\section*{Oxygen potential window for a bare oxide--silicon interface}

\subsection*{1. Premises and conventions}

A film of the oxide $\mathrm{MO}_x$ lies on silicon, with $x>0$. Two phases compete with this pair: a silicide $\mathrm{MSi}_z$, with $z>0$, and silica $\mathrm{SiO_2}$. A contact is called \emph{clean} when neither competitor is present at equilibrium. The task is to find the oxygen potentials at which the clean contact is the equilibrium state.

\begin{enumerate}
\item Temperature $T$ and total pressure are fixed. The total pressure equals the standard pressure $p^\circ=1$ bar.
\item M and Si stay in the solids. Oxygen is exchanged with a large reservoir, and no other species crosses the boundary.
\item The four solids are pure and stoichiometric. Interface, strain and charging energies are set to zero.
\item Oxygen in the reservoir follows the ideal-gas form
\begin{equation}
\mu_{\mathrm{O_2}}=\mu^\circ_{\mathrm{O_2}}(T)+\lambda,\qquad
\lambda=RT\ln\frac{p}{p^\circ}.
\label{lambda}
\end{equation}
\end{enumerate}

Here $p$ is the oxygen partial pressure, and $\lambda$ is the oxygen potential per mole of $\mathrm{O_2}$. If another gas mixture fixes $\mu_{\mathrm{O_2}}$, equation \eqref{lambda} defines the equivalent pressure $p$.

The symbols $g_{\mathrm{ox}}$, $g_{\mathrm{sil}}$ and $g_{\mathrm{q}}$ denote the standard Gibbs energies of formation of $\mathrm{MO}_x$, $\mathrm{MSi}_z$ and $\mathrm{SiO_2}$ at $T$. They are counted per mole of formula units, from solid M, solid Si and $\mathrm{O_2}$ gas at $p^\circ$. A negative value means that the compound is stable against these elements at $p=p^\circ$.

\subsection*{2. The function to be minimised}

Let the solids hold $N$ moles of $\mathrm{O_2}$, counted as half the moles of O atoms. When they take up $dN$, the reservoir loses $\mu_{\mathrm{O_2}}\,dN$ of Gibbs energy. Solids and reservoir together therefore change by
\begin{equation}
dG_{\mathrm{tot}}=dG-\mu_{\mathrm{O_2}}\,dN=d\Omega,\qquad
\Omega=G-\mu_{\mathrm{O_2}}N .
\end{equation}
The second equality uses the constant $\mu_{\mathrm{O_2}}$ of a large reservoir. At fixed $T$ and total pressure, equilibrium minimises $G_{\mathrm{tot}}$, and hence $\Omega$.

Let $a,b,c,d\ge 0$ be the moles of $\mathrm{MO}_x$, $\mathrm{MSi}_z$, Si and $\mathrm{SiO_2}$. Conservation of M and Si gives
\begin{equation}
a+b=n_{\mathrm M},\qquad c+zb+d=n_{\mathrm{Si}} .
\label{cons}
\end{equation}
The oxygen content is $N=xa/2+d$. Writing $G$ through formation energies leaves the elemental terms $n_{\mathrm M}G_{\mathrm M}+n_{\mathrm{Si}}G_{\mathrm{Si}}+N\mu^\circ_{\mathrm{O_2}}$. The first two are constant. The third combines with $-N\mu_{\mathrm{O_2}}$ to give $-N\lambda$. Thus
\begin{equation}
\Omega=\text{const}+a\left(g_{\mathrm{ox}}-\frac{x}{2}\lambda\right)
+b\,g_{\mathrm{sil}}+d\,(g_{\mathrm q}-\lambda).
\end{equation}

The clean contact has $b=d=0$; call its value $\Omega_0$. Inserting $a=n_{\mathrm M}-b$ yields
\begin{equation}
\Omega-\Omega_0=b\,A_{\mathrm{sil}}+d\,A_{\mathrm q},
\label{linear}
\end{equation}
\begin{equation}
A_{\mathrm{sil}}=g_{\mathrm{sil}}-g_{\mathrm{ox}}+\frac{x}{2}\lambda,\qquad
A_{\mathrm q}=g_{\mathrm q}-\lambda .
\label{A}
\end{equation}
These coefficients are the reaction Gibbs energies, at the prevailing oxygen potential, of
\begin{align}
\mathrm{MO}_x+z\,\mathrm{Si}&=\mathrm{MSi}_z+\frac{x}{2}\,\mathrm{O_2},\label{r1}\\
\mathrm{Si}+\mathrm{O_2}&=\mathrm{SiO_2}.\label{r2}
\end{align}
Reaction \eqref{r1} releases oxygen, so a larger $\lambda$ opposes it. Reaction \eqref{r2} consumes oxygen, so a larger $\lambda$ drives it.

\subsection*{3. The stability criterion}

\textbf{Claim.} For $n_{\mathrm M},n_{\mathrm{Si}}>0$, the clean contact is the unique minimum of $\Omega$ if and only if $A_{\mathrm{sil}}>0$ and $A_{\mathrm q}>0$.

\emph{Sufficiency.} With both coefficients positive, \eqref{linear} is positive for every admissible pair $(b,d)\ne(0,0)$, because $b,d\ge0$.

\emph{Necessity.} At the clean contact $a=n_{\mathrm M}$ and $c=n_{\mathrm{Si}}$ are positive. Small positive $b$ or $d$ is therefore compatible with \eqref{cons}. If $A_{\mathrm{sil}}\le0$, a small $b$ with $d=0$ gives $\Omega\le\Omega_0$. If $A_{\mathrm q}\le0$, a small $d$ with $b=0$ does the same. In either case the clean contact is not the unique minimum. $\square$

\subsection*{4. The two edges}

Setting $A_{\mathrm{sil}}=0$ gives the lower edge:
\begin{equation}
\lambda_{\mathrm{low}}=RT\ln\frac{p_{\mathrm{low}}}{p^\circ}
=\frac{2}{x}\,(g_{\mathrm{ox}}-g_{\mathrm{sil}}).
\label{low}
\end{equation}
The slope of $A_{\mathrm{sil}}$ in $\lambda$ is $x/2>0$, so silicide formation lowers $\Omega$ for $p<p_{\mathrm{low}}$.

Setting $A_{\mathrm q}=0$ gives the upper edge:
\begin{equation}
\lambda_{\mathrm{high}}=RT\ln\frac{p_{\mathrm{high}}}{p^\circ}=g_{\mathrm q}.
\label{high}
\end{equation}
The slope of $A_{\mathrm q}$ is $-1$, so silica formation lowers $\Omega$ for $p>p_{\mathrm{high}}$. By the claim, the clean contact is the unique equilibrium state precisely for
\begin{equation}
p_{\mathrm{low}}<p<p_{\mathrm{high}} .
\label{window}
\end{equation}

\subsection*{5. The width}

Subtracting \eqref{low} from \eqref{high},
\begin{align}
RT\ln\frac{p_{\mathrm{high}}}{p_{\mathrm{low}}}
&=g_{\mathrm q}-\frac{2}{x}(g_{\mathrm{ox}}-g_{\mathrm{sil}})\notag\\
&=\frac{2}{x}\left(g_{\mathrm{sil}}+\frac{x}{2}g_{\mathrm q}-g_{\mathrm{ox}}\right).
\end{align}
The bracket is the standard Gibbs energy $\Delta G$ of
\begin{equation}
\mathrm{MO}_x+\left(z+\frac{x}{2}\right)\mathrm{Si}
=\mathrm{MSi}_z+\frac{x}{2}\,\mathrm{SiO_2},
\label{exchange}
\end{equation}
since elemental Si has zero formation energy. Hence
\begin{equation}
\boxed{\,RT\ln\frac{p_{\mathrm{high}}}{p_{\mathrm{low}}}=\frac{2}{x}\,\Delta G\,}
\label{result}
\end{equation}

Reaction \eqref{exchange} is \eqref{r1} plus $x/2$ times \eqref{r2}. Gaseous oxygen cancels in this sum, and the coefficients obey
\begin{equation}
A_{\mathrm{sil}}+\frac{x}{2}A_{\mathrm q}=\Delta G
\quad\text{for every }\lambda .
\label{sum}
\end{equation}
Three cases follow.

\begin{itemize}
\item $\Delta G>0$: the window is open, with the width \eqref{result}.
\item $\Delta G=0$: the edges coincide. At this one oxygen potential both coefficients vanish, and all four solids can coexist. No interval of clean contact remains.
\item $\Delta G<0$: by \eqref{sum}, the coefficients cannot both be positive. No oxygen pressure stabilises the clean contact. For $p_{\mathrm{high}}<p<p_{\mathrm{low}}$ both reactions lower $\Omega$.
\end{itemize}

The midpoint of an open window is $\lambda_{\mathrm m}=\lambda_{\mathrm{low}}+\Delta G/x$. Insertion into \eqref{A} gives the two barriers in Gibbs energy against reaction there:
\begin{equation}
A_{\mathrm{sil}}(\lambda_{\mathrm m})=\frac{\Delta G}{2},\qquad
A_{\mathrm q}(\lambda_{\mathrm m})=\frac{\Delta G}{x}.
\label{mid}
\end{equation}
The word barrier here means a difference between equilibrium energies, not an activation energy.

\subsection*{6. End states outside an open window}

Take $\Delta G>0$ and $p<p_{\mathrm{low}}$. Then $A_{\mathrm q}>0$ and $A_{\mathrm{sil}}<0$, so \eqref{linear} is smallest at $d=0$ and the largest admissible $b$:
\begin{equation}
b=\min\left(n_{\mathrm M},\,n_{\mathrm{Si}}/z\right).
\end{equation}
On a substrate with $n_{\mathrm{Si}}>z\,n_{\mathrm M}$, the whole film becomes silicide at equilibrium.

For $p>p_{\mathrm{high}}$ the signs are reversed. The minimum lies at $b=0$, $d=n_{\mathrm{Si}}$: the oxide film remains, and all the silicon becomes silica. These are equilibrium end states; the derivation contains no reaction rate.

\subsection*{7. The sealed contact}

Now close the solids to oxygen exchange. Starting from the clean contact, conservation of O atoms requires
\begin{equation}
x(n_{\mathrm M}-b)+2d=x\,n_{\mathrm M}
\quad\Rightarrow\quad d=\frac{x}{2}\,b .
\end{equation}
The Gibbs energy changes by $b\,g_{\mathrm{sil}}+d\,g_{\mathrm q}-b\,g_{\mathrm{ox}}=b\,\Delta G$. The sealed clean contact is thus the unique minimum if and only if $\Delta G>0$. This is the condition for an open window. A sealed contact tests whether a window exists; the oxygen potential of an open contact decides whether the system lies inside it.

\subsection*{8. Further competing phases}

Let a phase $\mathrm M_u\mathrm{Si}_v\mathrm O_w$ with formation energy $g$ be added to the list. It forms from the clean pair by
\begin{equation}
u\,\mathrm{MO}_x+v\,\mathrm{Si}+\frac{w-ux}{2}\,\mathrm{O_2}
=\mathrm M_u\mathrm{Si}_v\mathrm O_w ,
\end{equation}
with the coefficient
\begin{equation}
A=g-u\,g_{\mathrm{ox}}-\frac{w-ux}{2}\,\lambda .
\label{general}
\end{equation}
Equation \eqref{linear} gains one term, the amount of the new phase times $A$. The proof of section 3 carries over, with $A>0$ as one more condition. A phase with $w<ux$ sets a lower bound on $\lambda$, and one with $w>ux$ an upper bound. For $w=ux$ the condition does not contain $\lambda$.

\textbf{Metal.} For M itself, $u=1$, $v=w=0$ and $g=0$. The bound is $\lambda>2g_{\mathrm{ox}}/x$. If $g_{\mathrm{sil}}<0$, this lies below \eqref{low}, so the silicide sets the lower edge.

\textbf{Silicate.} For $\mathrm{MSiO}_{x+2}$, let $\sigma$ be the standard Gibbs energy of $\mathrm{MO}_x+\mathrm{SiO_2}=\mathrm{MSiO}_{x+2}$. Then $g=g_{\mathrm{ox}}+g_{\mathrm q}+\sigma$, and \eqref{general} gives the bound
\begin{equation}
\lambda<g_{\mathrm q}+\sigma .
\end{equation}
If $\sigma<0$, the silicate replaces silica at the upper edge. The width becomes $2\Delta G/x+\sigma$, and the window stays open if and only if
\begin{equation}
\sigma>-\frac{2}{x}\,\Delta G .
\label{silicate}
\end{equation}

\subsection*{9. Shifts of the edges}

\textbf{Film with excess energy.} Let the film have a Gibbs energy higher by $\delta>0$ per mole than the reference oxide. Replacing $g_{\mathrm{ox}}$ by $g_{\mathrm{ox}}+\delta$ raises $\lambda_{\mathrm{low}}$ by $2\delta/x$ and leaves $\lambda_{\mathrm{high}}$ unchanged. The width becomes
\begin{equation}
RT\ln\frac{p_{\mathrm{high}}}{p_{\mathrm{low}}}=\frac{2}{x}(\Delta G-\delta),
\end{equation}
and the window closes at $\delta=\Delta G$.

\textbf{Diluted silicon.} Let the substrate be a large solid solution with silicon activity $a_{\mathrm{Si}}<1$, whose other constituents form no competing phase. Each mole of Si taken from it brings the extra reactant energy $RT\ln a_{\mathrm{Si}}$. To first order in the amounts formed,
\begin{align}
\lambda_{\mathrm{low}}&=\frac{2}{x}\left(g_{\mathrm{ox}}-g_{\mathrm{sil}}+zRT\ln a_{\mathrm{Si}}\right),\\
\lambda_{\mathrm{high}}&=g_{\mathrm q}-RT\ln a_{\mathrm{Si}} .
\end{align}
Both edges move outward, and the pressure ratio is multiplied by $a_{\mathrm{Si}}^{-(1+2z/x)}$.

\textbf{Temperature.} Write $\Delta G=\Delta H-T\Delta S$ for reaction \eqref{exchange}. The Gibbs--Helmholtz relation applied to \eqref{result} gives
\begin{equation}
\frac{d}{dT}\ln\frac{p_{\mathrm{high}}}{p_{\mathrm{low}}}=-\frac{2\,\Delta H}{xRT^2}.
\end{equation}
If $\Delta H$ and $\Delta S$ are independent of $T$ and have the same sign, the window closes at $T_{\mathrm c}=\Delta H/\Delta S$. It is open below $T_{\mathrm c}$ when both are positive, and above $T_{\mathrm c}$ when both are negative.

\subsection*{10. The window as a water-to-hydrogen ratio}

Let a mixture of $\mathrm{H_2}$ and $\mathrm{H_2O}$ fix the oxygen potential. Both gases are ideal, and they act on the solids through oxygen exchange alone. For $\mathrm{H_2}+\frac12\mathrm{O_2}=\mathrm{H_2O}$, with standard Gibbs energy $g_{\mathrm w}$, equilibrium requires
\begin{equation}
g_{\mathrm w}+RT\ln r-\frac{\lambda}{2}=0,\qquad
r=\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}} .
\end{equation}
Therefore
\begin{equation}
r=\exp\left(\frac{\lambda/2-g_{\mathrm w}}{RT}\right),\qquad
\frac{r_{\mathrm{high}}}{r_{\mathrm{low}}}=\exp\left(\frac{\Delta G}{xRT}\right).
\label{ratio}
\end{equation}
The ratio window is the square root of the pressure window, because one $\mathrm{H_2O}$ carries half an $\mathrm{O_2}$. Its width does not contain $g_{\mathrm w}$; its position does.

\subsection*{11. Numerical illustration: a model of $\mathrm{HfO_2}$ on Si}

Take $T=1200$ K, with $\mathrm{HfSi_2}$ and $\mathrm{SiO_2}$ as the competing phases, so that $x=2$ and $z=2$. The formation energies at this temperature are assumed parameters:
\begin{align*}
g_{\mathrm{ox}}&=-920\ \mathrm{kJ/mol},\\
g_{\mathrm{sil}}&=-200\ \mathrm{kJ/mol},\\
g_{\mathrm q}&=-700\ \mathrm{kJ/mol}.
\end{align*}
The results below belong to this model. Reaction \eqref{exchange} reads
\begin{equation}
\mathrm{HfO_2}+3\,\mathrm{Si}=\mathrm{HfSi_2}+\mathrm{SiO_2},
\end{equation}
and its Gibbs energy is
\begin{equation}
\Delta G=g_{\mathrm{sil}}+g_{\mathrm q}-g_{\mathrm{ox}}=20.0\ \mathrm{kJ/mol}.
\end{equation}
It is positive, so the window is open. With $RT=9.98$ kJ/mol, the edges \eqref{low} and \eqref{high} are

\begin{center}
\begin{tabular}{lcc}
 & $\lambda$ (kJ/mol) & $\log_{10}(p/p^\circ)$\\
\hline
silicide edge & $-720.0$ & $-31.34$\\
silica edge & $-700.0$ & $-30.47$
\end{tabular}
\end{center}

Equation \eqref{result} gives the width
\begin{equation}
\frac{p_{\mathrm{high}}}{p_{\mathrm{low}}}=\exp\left(\frac{\Delta G}{RT}\right)=7.42,
\end{equation}
or $0.87$ decades in oxygen pressure. At the midpoint, \eqref{mid} places the silicide reaction $10.0$ kJ/mol and the silica reaction $10.0$ kJ/mol uphill.

At which oxygen potentials does the clean contact resist both reactions? The plot shows the coefficients $A_{\mathrm{sil}}$ and $A_{\mathrm q}$ of \eqref{A} against $\lambda$, with $T=1200$ K and the formation energies above held fixed. Both are positive only between the two edges: below $\lambda_{\mathrm{low}}$ the silicide line is negative, above $\lambda_{\mathrm{high}}$ the silica line is, and the two cross at the midpoint at 10.0 kJ/mol.

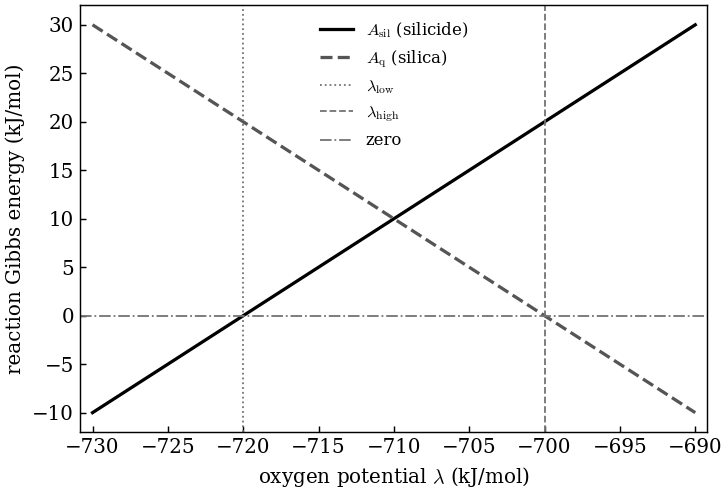

For a hydrogen anneal, take the assumed value $g_{\mathrm w}=-180$ kJ/mol. Equation \eqref{ratio} then places the clean contact between $r_{\mathrm{low}}=14.6$ and $r_{\mathrm{high}}=39.8$ parts of water per billion parts of hydrogen. A drier gas forms silicide, and a wetter gas forms silica.

Two margins follow. A film whose excess Gibbs energy reaches $20.0$ kJ/mol closes the window. If $\mathrm{HfSiO_4}$ is admitted as a further phase, \eqref{silicate} keeps the window open as long as $\sigma>-20.0$ kJ/mol.